# A six-atom model for the 3×1 hydrogen phase on Ge(100)

Dear colleague,

Whether the 3×1 phase of hydrogen on Ge(100) is stable at zero temperature against its two neighbouring phases is decided by one energy comparison. The phase has coverage 4/3 and lies between the 2×1 monohydride (coverage 1) and the 1×1 dihydride (coverage 2). At zero temperature, with these three phases as the competitors, it is stable over a range of hydrogen chemical potential if and only if

$$e_{3\times1}<\frac{2\,e_{2\times1}+e_{1\times1}}{3}.$$

Here $e$ is the energy per surface Ge atom and coverage $\theta$ is the number of H atoms per surface Ge atom. I first derive the condition, then solve a ring of six surface atoms that reproduces it.

## The general statement

Let the surface exchange hydrogen with a reservoir of chemical potential $\mu$ per H atom. Energies $e$ are counted from the clean surface plus hydrogen in a fixed reference state, and $\mu$ is counted from the same reference state. At zero temperature the stable phase has the lowest

$$\omega=e-\theta\mu .$$

The 3×1 phase beats the monohydride when $e_{3\times1}-\tfrac43\mu<e_{2\times1}-\mu$, and it beats the dihydride when $e_{3\times1}-\tfrac43\mu<e_{1\times1}-2\mu$. These two inequalities read

$$\mu>\mu_1=3\,(e_{3\times1}-e_{2\times1}),\qquad \mu<\mu_2=\tfrac32\,(e_{1\times1}-e_{3\times1}).$$

Both can hold together if and only if $\mu_1<\mu_2$. Subtraction gives the width of the window:

$$\mu_2-\mu_1=\frac92\left[\frac{2e_{2\times1}+e_{1\times1}}{3}-e_{3\times1}\right].$$

The width is positive exactly when the condition above holds. With equality the window shrinks to a single value of $\mu$, where all three phases tie. A further competing phase can remove part of the window but cannot enlarge it, so the condition then remains necessary.

The weights 2/3 and 1/3 come from the coverage, since $\tfrac43=\tfrac23\cdot1+\tfrac13\cdot2$. For the same reason, a new reference state for hydrogen shifts both sides of the condition equally.

## The model

Take one row of surface atoms along the dimer-bond direction, closed into a ring, and neglect coupling between rows. The row is built from two kinds of unit:

- **D**, a monohydride dimer: two surface atoms, two H atoms, energy $d$.
- **M**, a dihydride: one surface atom, two H atoms, energy $m$.

Neighbouring units interact. A D–M contact costs $v$, an M–M contact costs $w$, and a D–D contact costs nothing. The last choice loses no generality. If a D–D contact cost $u$, the replacements $d\to d+u$ and $v\to v-u/2$ would absorb it, because on a ring with both kinds of unit, or with D alone, $N_{DD}=N_D-N_{DM}/2$.

The sequence DDD… is the 2×1 phase, DMDM… is 3×1, and MMM… is 1×1. Their energies per surface atom are

$$e_{2\times1}=\frac d2,\qquad e_{3\times1}=\frac{d+m+2v}{3},\qquad e_{1\times1}=m+w .$$

Six is the smallest number of atoms divisible by 1, 2 and 3, so a ring of six is the smallest one that holds all three phases. Its arrangements fall into five classes:

| Units around the ring | Number of arrangements | H atoms | Energy |
|---|---|---|---|
| DDD (2×1) | 2 | 6 | $3d$ |
| DMDM (3×1) | 3 | 8 | $2d+2m+4v$ |
| DDMM | 6 | 8 | $2d+2m+2v+w$ |
| DMMMM | 6 | 10 | $d+4m+2v+3w$ |
| MMMMMM (1×1) | 1 | 12 | $6m+6w$ |

## Solution in closed form

Two combinations of the parameters are enough:

$$J=\frac w2-v,\qquad s=\mu-\mu_c,\qquad \mu_c=m+w-\frac d2 .$$

At $\mu_c$ the monohydride and the dihydride tie. For a ring of $N=2N_D+N_M$ atoms, each unit has two contacts, so $N_{MM}=N_M-N_{DM}/2$. Inserting this into the energy and subtracting $\mu$ times the number of H atoms, $2(N_D+N_M)$, gives

$$\Omega=N\left(\frac d2-\mu\right)-sN_M-JN_{DM}.$$

The first term is common to all arrangements of a given ring. Without it, the five classes of the six-atom ring have, in the order of the table,

$$0,\quad -2s-4J,\quad -2s-2J,\quad -4s-2J,\quad -6s .$$

**Case $J>0$.** The 3×1 arrangement lies below DDD for $s>-2J$ and below MMMMMM for $s<J$. It lies below DDMM by $2J$ at every $s$. It lies below DMMMM for $s<J$, which is the same upper edge. The window is therefore

$$\mu_c-2J<\mu<\mu_c+J,\qquad \text{width }3J .$$

**Case $J<0$.** The three mixed classes have $-2s+4|J|$, $-2s+2|J|$ and $-4s+2|J|$. Both $-2s$ and $-4s$ are weighted averages of $0$ and $-6s$, so neither can lie below the smaller of those two. No mixed class is then ever lowest, and the ring passes directly from monohydride to dihydride at $s=0$.

**Case $J=0$.** The 3×1 arrangement ties with both pure phases at $s=0$ and has no window.

Now compare with the general statement. From the three energies per atom,

$$\frac{2e_{2\times1}+e_{1\times1}}{3}-e_{3\times1}=\frac{w-2v}{3}=\frac{2J}{3}.$$

Multiplied by 9/2 this gives $3J$, the width found from the ring. The unit energies $d$ and $m$ have dropped out. They enter the position of the window through $\mu_c$ but not its width, while the contacts decide whether it exists: two D–M contacts must cost less than one M–M contact.

## Why longer rows give the same answer

For any ring whose length is a multiple of three, subtract the $\Omega$ of the 3×1 arrangement from that of an arbitrary arrangement. The contact counts give

$$\Omega-\Omega_{3\times1}=\frac23\left[(s+2J)\,N_{DD}+(J-s)\,N_{MM}\right].$$

Each D–D contact and each M–M contact is thus a fault in the 3×1 order with its own price. The 3×1 phase is the stable one where both prices are positive, which is again $-2J<s<J$. The two prices add up to $2J$ whatever the chemical potential is. Raising $\mu$ makes D–D faults dearer and M–M faults cheaper, but it cannot make both prices positive unless $J>0$.

## Numbers

The following energies are assumed values for the model, so the results describe the model and do not predict the energies of real Ge(100). Take $d$ = −1.0 eV, $m$ = −0.3 eV and $w$ = 0.10 eV, with two choices of the D–M contact energy: $v$ = 0.01 eV in model A and $v$ = 0.07 eV in model B.

| Quantity | Model A | Model B |
|---|---|---|
| $J$ (eV) | 0.0400 | −0.0200 |
| $e_{2\times1}$ (eV per atom) | −0.500 | −0.500 |
| $e_{1\times1}$ (eV per atom) | −0.200 | −0.200 |
| $(2e_{2\times1}+e_{1\times1})/3$ (eV per atom) | −0.400 | −0.400 |
| $e_{3\times1}$ (eV per atom) | −0.427 | −0.387 |
| $\mu_1$ (eV) | 0.220 | 0.340 |
| $\mu_2$ (eV) | 0.340 | 0.280 |

In model A the 3×1 energy lies below the weighted average, and the window is 0.120 eV wide. In model B it lies above the average. The formal limits then appear in reverse order, $\mu_2<\mu_1$, and no chemical potential satisfies both inequalities. Note that in both models $e_{3\times1}$ lies between the energies of the two neighbouring phases. Lying between them does not settle stability; the comparison with the weighted average does.

## What temperature does

At temperature $T$ each arrangement of the ring has the weight $e^{-\Omega/k_BT}$. Take model A at the middle of its window, $s=-J/2$, and write $b=J/k_BT$. Relative to one 3×1 arrangement, the sum of all weights is

$$Z=3+6e^{-2b}+8e^{-3b}+e^{-6b}.$$

The probability of 3×1 order and the mean coverage follow:

$$P_{3\times1}=\frac3Z,\qquad \langle\theta\rangle=\frac43+\frac{2}{3Z}\left(2e^{-3b}+e^{-6b}\right).$$

As $T\to0$, $b$ grows without bound, $P_{3\times1}$ tends to 1 and the coverage tends to 4/3. At any $T>0$ the coverage of the ring is a smooth function of $\mu$, because it follows from a finite sum of positive exponentials. The sharp window therefore belongs to the limit of low temperature.

In model A at 75 K the coverage has a plateau at 4/3 between $\mu_1$ and $\mu_2$, and at 300 K the steps at its edges are rounded; model B at 75 K rises from 1 to 2 in a single step. The curves show the mean coverage of the six-atom ring against $\mu$, with $d$, $m$, $w$ and the two values of $v$ fixed as assumed above.

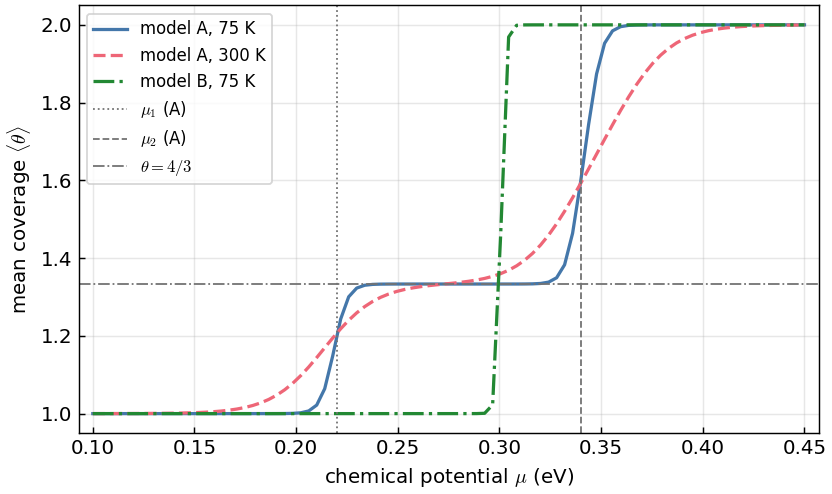

The window also translates into pressure. Let the reservoir be an ideal gas of H atoms in equilibrium with the surface at temperature $T$. At fixed $T$ its chemical potential changes by $k_BT\ln(p_2/p_1)$ between pressures $p_1$ and $p_2$, so the zero-temperature edges correspond to

$$\frac{p_2}{p_1}=e^{3J/k_BT}.$$

For model A this gives:

| $T$ (K) | $J/k_BT$ | $1-P_{3\times1}$ at mid-window | $\langle\theta\rangle$ at mid-window | $p_2/p_1$ |
|---|---|---|---|---|
| 300 | 1.55 | 0.104 | 1.3372 | 104 |
| 150 | 3.09 | 0.00433 | 1.3334 | 1.08 × 10⁴ |
| 75 | 6.19 | 8.44 × 10⁻⁶ | 1.3333 | 1.16 × 10⁸ |

For model B, take $s=0$, where the monohydride and the dihydride tie. With $b=J/k_BT$ now negative, the five weights give

$$P_{3\times1}=\frac{e^{4b}}{1+4e^{2b}+e^{4b}},$$

which tends to zero on cooling. At 75 K it is 4.18 × 10⁻⁶.

For an adsorption-limited modification step that reaches equilibrium, model A has a range of pressure in which the low-temperature coverage holds at 4/3, with one surface atom in three a dihydride. Model B has no such range: its low-temperature coverage jumps from 1 to 2. To decide between the two cases from calculated energies, compare whole cells: the energy of one 3×1 cell must be lower than that of one 2×1 cell plus one 1×1 cell.